\section*{The equality and the perfect flow}

\textbf{Student.} If I add a drift of my own choosing to the equations of motion, the trajectories change. Why should the exponential average of the work still give the free-energy difference?

\textbf{Lecturer.} Because the work changes with them. Let the state $z$ lie in a bounded domain with a flat volume element, let its energy be $H(z,\lambda)$, and put $\beta=1/k_BT$. The equilibrium density is $\rho=e^{-\beta(H-F)}$, with free energy $F(\lambda)$. Take Markov dynamics whose densities evolve under a linear operator $\mathcal L_\lambda$ with $\mathcal L_\lambda\rho=0$. Start in equilibrium, switch $\lambda$ during a time $\tau$, and add $\dot\lambda\,u(z,\lambda)$ to $\dot z$. The escorting flow $u$ is smooth and has no normal component at the boundary. Define
\begin{equation}\label{work}
W=\int_0^\tau\dot\lambda\,w\,dt,\qquad w=\partial_\lambda H+u\cdot\nabla H-k_BT\,\nabla\cdot u .
\end{equation}
Let $g(z,t)$ be the density of trajectories, each weighted by the factor $e^{-\beta W}$ accumulated up to time $t$. It changes through the dynamics, the added drift and the weight:
\begin{equation}
\partial_t g=\mathcal L_\lambda g-\dot\lambda\,\nabla\cdot(ug)-\beta\dot\lambda\,w\,g .
\end{equation}
Try $g=\exp\{-\beta[H(z,\lambda(t))-F(\lambda(0))]\}$, which is correct at $t=0$. The first term vanishes. The second equals $\beta\dot\lambda(u\cdot\nabla H-k_BT\,\nabla\cdot u)g$ and cancels the flow terms in the third. What remains is $-\beta\dot\lambda(\partial_\lambda H)g$, which is $\partial_tg$. Integrating over $z$ at $t=\tau$ gives
\begin{equation}\label{equality}
\langle e^{-\beta W}\rangle=e^{-\beta\Delta F}.
\end{equation}

\textbf{Student.} Then all such flows give the same answer, and I have no reason to prefer one.

\textbf{Lecturer.} They differ in the spread of $W$. Differentiating $\rho$ gives, with $F'=dF/d\lambda$,
\begin{equation}\label{identity}
\partial_\lambda\rho+\nabla\cdot(u\rho)=-\beta\rho\,(w-F').
\end{equation}
Call a flow $u^*$ perfect if the left side vanishes. Then $w=F'$ at every point, so every path has $W=\Delta F$, whatever the noise and the duration.

\textbf{Student.} No dissipation at any speed looks like a violation of the second law.

\textbf{Lecturer.} Jensen's inequality applied to \eqref{equality} gives
\begin{equation}
\Sigma\equiv\beta(\langle W\rangle-\Delta F)\ge0 ,
\end{equation}
and the perfect flow attains this bound on the dissipation $\Sigma$. With $u^*$, the density $\rho(z,\lambda(t))$ solves the escorted evolution equation, so the ensemble does not lag. An integration by parts shows that the two flow terms in \eqref{work} then average to zero. On each path they cancel the fluctuation of $\partial_\lambda H$.

\section*{Dipoles and their dimensionless groups}

\textbf{Student.} For CO molecules in a growing field I count a dipole moment, a field, a temperature, a diffusion constant and a duration. That is too many parameters to scan.

\textbf{Lecturer.} Fix the model first. Take $N$ independent, classical, rigid, unpolarizable dipoles of moment $p$ in overdamped rotational Brownian motion with diffusion constant $D$. The field $E$ has a fixed direction and grows linearly from zero to $E_f$. Let $x=\cos\theta$, with $\theta$ the angle between dipole and field. Solid angle is uniform in $x$, so the divergence is $\partial_xu$. Choose $\lambda=a=pE/k_BT$. For one dipole $\beta H=-ax$, and
\begin{equation}
\rho=\frac{a\,e^{ax}}{2\sinh a},\qquad \beta F'=-L(a),\qquad L(a)=\coth a-\frac1a .
\end{equation}
The density $P(x,t)$ of the escorted dipole obeys
\begin{equation}\label{smol}
\partial_tP=D\,\partial_x\big[(1-x^2)(\partial_xP-aP)\big]-\dot a\,\partial_x(uP).
\end{equation}
Your five quantities contain three independent dimensions: energy, field and time. Two groups remain,
\begin{equation}
A=\frac{pE_f}{k_BT},\qquad s=2D\tau .
\end{equation}
To these we add $N$ and a measure of the error in the flow. Until we combine dipoles, $W$, $F$ and $\Sigma$ refer to one of them. The free energy depends on $A$ and not on $s$:
\begin{equation}\label{free}
\beta\Delta F=-\ln\frac{\sinh A}{A}\simeq
\begin{cases}-A^2/6+A^4/180, & A\ll1,\\ -A+\ln A+\ln 2+e^{-2{A}}, & A\gg1.\end{cases}
\end{equation}

\section*{Weak and strong fields}

\textbf{Student.} The perfect flow has to satisfy $w=F'$, and $F'$ is what I want to compute. Isn't that circular?

\textbf{Lecturer.} Finding $u^*$ does include finding $F'$. Here $\beta w=-x-au-\partial_xu$, so the condition reads $\partial_xu+au=L-x$. This first-order equation has two boundary conditions, $u(\pm1)=0$. One fixes the integration constant, and the other would fix $L$ if we did not know it. The solution is
\begin{equation}\label{perfect}
u^*=\frac{\cosh a-x\sinh a-e^{-ax}}{a\sinh a}.
\end{equation}
The numerator is concave in $x$ and vanishes at both ends, so $u^*$ is positive between them: it rotates the dipoles toward the field. Expanding numerator and denominator for $a\ll1$ gives
\begin{equation}\label{weakflow}
u^*=\frac{1-x^2}{2}\left[1-\frac{ax}{3}-\frac{a^2(1-x^2)}{12}+O(a^3)\right].
\end{equation}
The leading term, $u_0=(1-x^2)/2$, escapes your circle, because it follows from $L(0)=0$, which symmetry supplies. For $a\gg1$, rearrange \eqref{perfect} as
\begin{equation}\label{strongflow}
u^*=\frac{1-x}{a}-\frac2a\,\frac{e^{a(1-x)}-1}{e^{2a}-1}.
\end{equation}
The first term conserves $a(1-x)$, so small angles shrink as $a^{-1/2}$. The second is at most $(2/a)e^{-a(1+x)}$ in magnitude and acts in a layer of width $1/a$ at $x=-1$. At the equator $u^*=\tanh(a/2)/a$, whose asymptotes $1/2$ and $1/a$ cross at $a=2$. We take that as the crossover in field.

\textbf{Student.} At strong field that layer is exponentially empty, so I drop the second term. Then $\beta w=-1+1/a$ on every path, and I have zero variance with a simpler flow.

\textbf{Lecturer.} You have zero variance and a wrong answer, since your $\beta w$ exceeds $\beta F'$ by $\coth a-1=2/(e^{2a}-1)$. Your flow equals $2/a$ at $x=-1$ and breaks the boundary premise of \eqref{equality}. A vanishing spread therefore does not by itself establish that $W=\Delta F$.

\textbf{Student.} The correct flow must still push harder as the switch gets faster.

\textbf{Lecturer.} It does, in proportion to $1/s$. In \eqref{smol} the field produces the drift $Da(1-x^2)$, and the weak-field escort adds $\dot a(1-x^2)/2$. The addition is equivalent to raising $a$ by $\dot a/2D=A/s$. For $s<1$ the escort outweighs the drift of the final field itself.

\section*{Duration and error in the flow}

\textbf{Student.} Suppose my flow has the right shape but the wrong strength. If a small error restores the dissipation, the construction is useless.

\textbf{Lecturer.} Put $u=(1-\epsilon)u^*$, so that $\epsilon=0$ is perfect and $\epsilon=1$ is bare, unescorted switching. Then $\beta(w-F')=\epsilon(L-x)$. With $m=\langle x\rangle$,
\begin{equation}\label{lag}
\Sigma=\epsilon\int_0^\tau\dot a\,(L-m)\,dt .
\end{equation}
Multiplying \eqref{smol} by $x$ and integrating gives
\begin{equation}
\dot m=-2Dm+Da\langle1-x^2\rangle+\dot a\langle u\rangle ,
\end{equation}
so $s$ is the duration in units of the zero-field relaxation time $1/2D$. To first order in $A$ we may use $L=a/3$, $\langle1-x^2\rangle=2/3$ and $\langle u\rangle=(1-\epsilon)/3$. The lag $\ell=L-m$ then obeys $\dot\ell=-2D\ell+\epsilon\dot a/3$, with solution $\ell=(\epsilon A/3s)(1-e^{-2Dt})$. Equation \eqref{lag} becomes
\begin{equation}\label{linear}
\Sigma=\frac{\epsilon^2A^2}{6}\,\phi(s)+O(A^4),\qquad \phi(s)=\frac{2(s-1+e^{-s})}{s^2}.
\end{equation}
Odd powers of $A$ are absent because the problem is unchanged when $x$ and $a$ both change sign. For fast switching $\phi\simeq1-s/3$, and for slow switching $\phi\simeq2/s-2/s^2$. The leading asymptotes cross at $s=2$. The error enters squared, once through the lag and once through the work that a given lag produces.

\textbf{Student.} That rests on a weak field. I doubt that the square survives at large $A$.

\textbf{Lecturer.} For slow switching it survives at any $A$. Write $P=\rho(1+\dot a\psi)$, where $\psi$ has zero equilibrium mean, and keep the first order in $\dot a$. With $\partial_a\rho=-\partial_x(u^*\rho)$, equation \eqref{smol} becomes
\begin{equation}
-\epsilon\,\partial_x(u^*\rho)=D\,\partial_x\big[(1-x^2)\rho\,\partial_x\psi\big],
\end{equation}
so $\partial_x\psi=-\epsilon u^*/[D(1-x^2)]$. Since $(L-x)\rho=\partial_x(u^*\rho)$, an integration by parts gives $L-m=\epsilon\dot a\gamma/D$, where
\begin{equation}\label{friction}
\gamma(a)=\int_{-1}^1\frac{\rho\,u^{*2}}{1-x^2}\,dx=\frac{\cosh a}{a\sinh^3a}\int_0^{2a}\frac{\cosh r-1}{r}\,dr-\frac1{a^2}.
\end{equation}
The second form follows from partial fractions in $x$. Inserting the lag in \eqref{lag} yields
\begin{equation}\label{slow}
\Sigma\simeq\frac{2\epsilon^2A}{s}\,J(A),\qquad J(A)=\int_0^A\gamma\,da .
\end{equation}
In this regime an escort with error $\epsilon$ is worth a bare run longer by the factor $1/\epsilon^2$.

For small $a$, insert \eqref{weakflow} in \eqref{friction}. For large $a$, put $y=1-x$ and use $\rho\simeq ae^{-ay}$ and $u^*\simeq y/a$, so that $\gamma\simeq\langle y/2+y^2/4\rangle/a^2$. The results are
\begin{equation}
\gamma\simeq\frac16\left(1-\frac{14a^2}{45}\right)\quad(a\ll1),\qquad
\gamma\simeq\frac1{2a^3}\left(1+\frac1a\right)\quad(a\gg1).
\end{equation}
At weak field, therefore, $\Sigma\simeq(\epsilon^2A^2/3s)(1-14A^2/135)$, whose leading term agrees with \eqref{linear}. At strong field $J\simeq J_\infty-A^{-2}/4$, and quadrature gives $J_\infty=0.317$. The slow dissipation passes from quadratic to linear growth in $A$.

\textbf{Student.} Then I can locate the crossover in time at strong field too. A sudden bare switch leaves $x$ uniform, so $\langle W\rangle=0$ and $\Sigma=\ln(\sinh A/A)\simeq A$. That plateau meets \eqref{slow} at $s=2J_\infty$.

\textbf{Lecturer.} Your intersection lies outside the premise of \eqref{slow}. At small $a$ the relative distortion of the density is $\dot a\psi=-\epsilon Ax/s$. The slow expansion needs $s\gg|\epsilon|A$ to keep this small, as well as $s\gg\max(1,A)$, so that the initial transient, which lasts a time $1/2D$, ends early in the run and while $a$ is still small.

To see what lies between the two regimes, take $\epsilon=1$ and let $A\to\infty$ at fixed $sA$. In the scaled time $v=t/\tau$, the diffusion term of \eqref{smol} has the coefficient $s/2$, which tends to zero, while the drift remains $dx/dv=(sA/2)\,v\,(1-x^2)$. Hence $x=\tanh(q+b)$, where $\tanh q=x_0$ is the starting value and $b=sAv^2/4$. Averaging over uniform $x_0$ gives
\begin{equation}\label{mean}
M(b)=\frac12\int_{-1}^1\frac{x_0+\tanh b}{1+x_0\tanh b}\,dx_0=\coth b-\frac{b}{\sinh^2b}.
\end{equation}
In the same limit $L\to1$, so \eqref{lag} becomes
\begin{equation}
\frac{\Sigma}{A}\to\int_0^1\big[1-M(sAv^2/4)\big]\,dv .
\end{equation}
For $sA\ll1$, the expansion $M\simeq2b/3$ gives $\Sigma\simeq A(1-sA/18)$. For $sA\gg1$, change the variable to $b$ and extend its range to infinity:
\begin{equation}
\Sigma\simeq C\sqrt{\frac As},\qquad C=\int_0^\infty\frac{1-M(b)}{\sqrt b}\,db=1.83.
\end{equation}
This law meets the plateau at $s=3.35/A$ and the slow asymptote at $s=0.120\,A$. The single weak-field crossover thus splits into two, with a window between them in which $\Sigma$ falls as $s^{-1/2}$. The perfect flow gives $\Sigma=0$ in all three regimes.

\section*{A flow of the wrong shape}

\textbf{Student.} Your family $(1-\epsilon)u^*$ still presupposes $u^*$. What happens if I use the flow that I can find without it, $u_0$, all the way up to $A$?

\textbf{Lecturer.} It vanishes at both ends, so \eqref{equality} holds. Take the sudden limit, $s\to0$ at fixed $A$, in which the escort supplies the whole motion. Then $dx/da=(1-x^2)/2$ and $x=\tanh(q+a/2)$. The work rate is $\beta w=-a(1-x^2)/2=-a\,dx/da$, and integration by parts gives
\begin{equation}\label{path}
\beta W=-A\tanh\left(q+\frac A2\right)+2\ln\left(\cosh\frac A2+x_0\sinh\frac A2\right).
\end{equation}
The logarithmic term is $\int_0^Ax\,da$. Averaging with \eqref{mean}, and using $M=d(b\coth b)/db$, we obtain the dissipation
\begin{equation}\label{shape}
\Sigma_0=\ln\frac{\sinh A}{A}-2+\frac{A^2}{2\sinh^2(A/2)}.
\end{equation}
At weak field the quadratic terms cancel and $\Sigma_0=A^4/360+O(A^6)$. To leading order this is the bare sudden value multiplied by $A^2/60$. At strong field $\Sigma_0\simeq A-\ln A-\ln 2-2$, so the saving levels off at $2k_BT$ per dipole while the dissipation keeps growing. Solving \eqref{shape} numerically, the saving is half the bare value at $A=6.21$.

The dissipation per dipole is plotted against $A$ for a sudden switch, bare and with $u_0$, and for a slow bare run with $s=100$, taken from \eqref{slow}. At weak field $\Sigma_0$ follows $A^4/360$, and below $A\approx1$ the sudden escorted switch dissipates less than even the slow bare one. At strong field $\Sigma_0$ bends toward the bare sudden curve, so $u_0$ removes an ever smaller fraction of the dissipation.

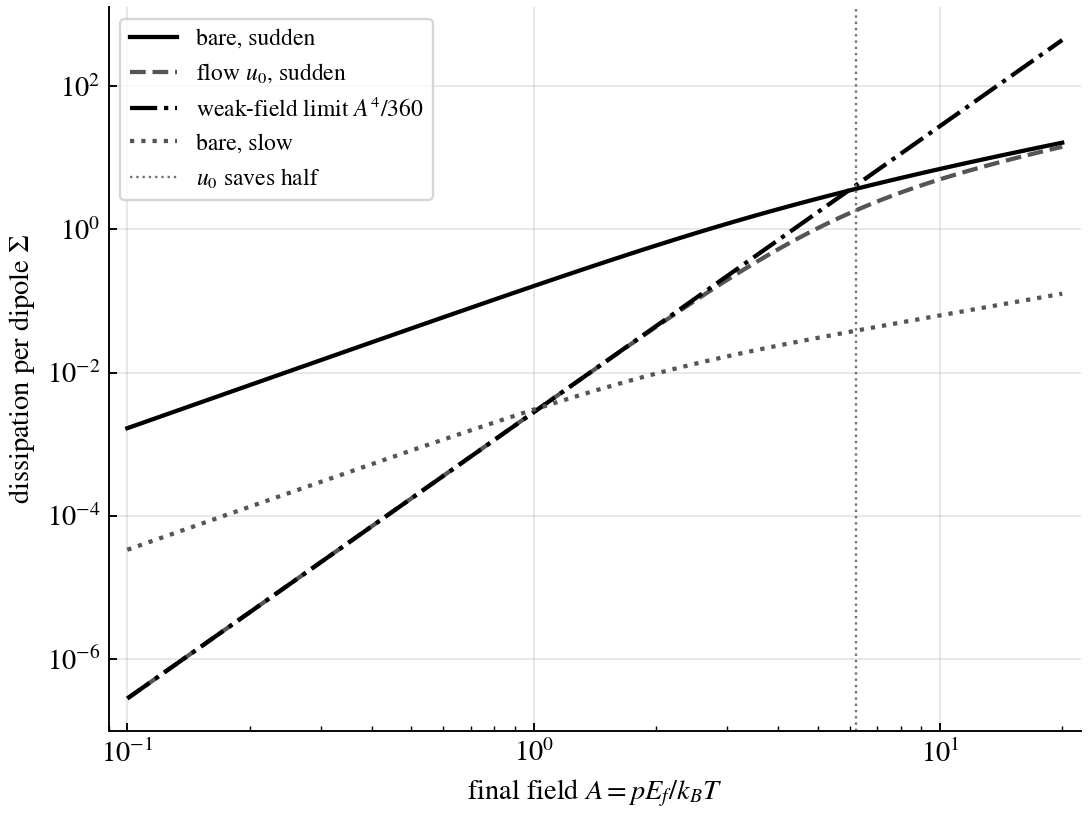

\section*{The number of dipoles}

\textbf{Student.} But the equality corrects for dissipation. Why should I care about $\Sigma$ if the average comes out right?

\textbf{Lecturer.} Because you have a finite number of runs. Let $R$ be the variance of $e^{-\beta W}$ for the whole sample divided by its squared mean. To first order in the fluctuation of the sample mean, $n$ independent runs estimate the total $\beta\Delta F$ with variance $R/n$. The works of independent dipoles add, so their exponential moments multiply. If $R_1$ is the value for one dipole,
\begin{equation}\label{size}
R=e^{N/N_\times}-1,\qquad \frac1{N_\times}=\ln(1+R_1)=\ln\big\langle e^{-2\beta(W-\Delta F)}\big\rangle ,
\end{equation}
where the last average is for one dipole. For $N\ll N_\times$ we have $R\simeq(N/N_\times)(1+N/2N_\times)$. For $N\gg N_\times$ the number of runs needed for a given accuracy grows exponentially with $N$.

A sudden bare switch has $\beta W=-Ax_0$, which gives $1+R_1=A\coth A$. Thus $N_\times\simeq3/A^2+7/10$ at weak field and $N_\times\simeq1/\ln A$ at strong field.

For an escorted switch at weak field, expand \eqref{equality} and \eqref{size} in cumulants. To leading order the variance of $\beta W$ equals both $2\Sigma$ and $1/N_\times$. Therefore
\begin{equation}\label{capacity}
N_\times\simeq\frac{3}{\epsilon^2A^2\phi(s)}\quad\text{for }(1-\epsilon)u^*,\qquad
N_\times\simeq\frac{180}{A^4}\quad\text{for sudden }u_0 .
\end{equation}
Keeping $N$ below $N_\times$ requires $|\epsilon|<\sqrt{3/(N\phi)}/A$, so the tolerance on the flow tightens as $N^{-1/2}$. The perfect flow has $R=0$ for every $N$.

\section*{Numbers for the CO model}

\textbf{Student.} These crossovers could all lie far from my conditions. Where do they fall for $N=1000$ dipoles at 50 K?

\textbf{Lecturer.} Represent CO by an assumed moment of 0.1 debye and an assumed $D=0.05$ ps$^{-1}$, so that the results are the model's. The field crossover $a=2$ lies at 4.14 V/nm and scales as $T/p$. The weak-field crossover $s=2$ lies at $\tau=20$ ps. For a slow run take $\tau=1$ ns, which means $s=100$. Equations \eqref{free}, \eqref{slow}, \eqref{shape} and \eqref{size}, the last with a quadrature over \eqref{path} for $u_0$, give the following values for three final fields.

\begin{center}
\begin{tabular}{lccc}
\hline
$E_f$ (V/nm) & 0.5 & 2 & 5 \\
$A$ & 0.242 & 0.966 & 2.42 \\
\hline
$N\Sigma$, bare, sudden & 9.71 & 151 & 833 \\
$N\Sigma$, bare, slow & 0.193 & 2.84 & 12.7 \\
$N\Sigma_0$, flow $u_0$, sudden & 0.00947 & 2.43 & 89.3 \\
$N/N_\times$, bare, sudden & 19.2 & 257 & 898 \\
$N/N_\times$, flow $u_0$, sudden & 0.0189 & 4.73 & 155 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} At the lowest field $A$ is well below the crossover. Surely I can do without an escort there.

\textbf{Lecturer.} For a sudden bare switch at weak field the sampling cost is set by $NA^2$, and here that switch already has $\log_{10}R=8.34$. With $u_0$ the same switch has $R=0.0191$. By \eqref{slow}, a bare run would have to last 20.4 ns to dissipate as little as that escorted sudden one. By \eqref{capacity}, a sudden switch with the flow $(1-\epsilon)u^*$ keeps $N$ below $N_\times$ for $|\epsilon|$ up to about 0.23.

At the two higher fields a sudden switch has $N>N_\times$ even with $u_0$, so that switch is in the regime of exponential cost. With the full flow \eqref{perfect}, a single trajectory of any duration returns the free-energy change of the whole sample: $-0.0418$ eV, $-0.651$ eV and $-3.59$ eV at the three fields.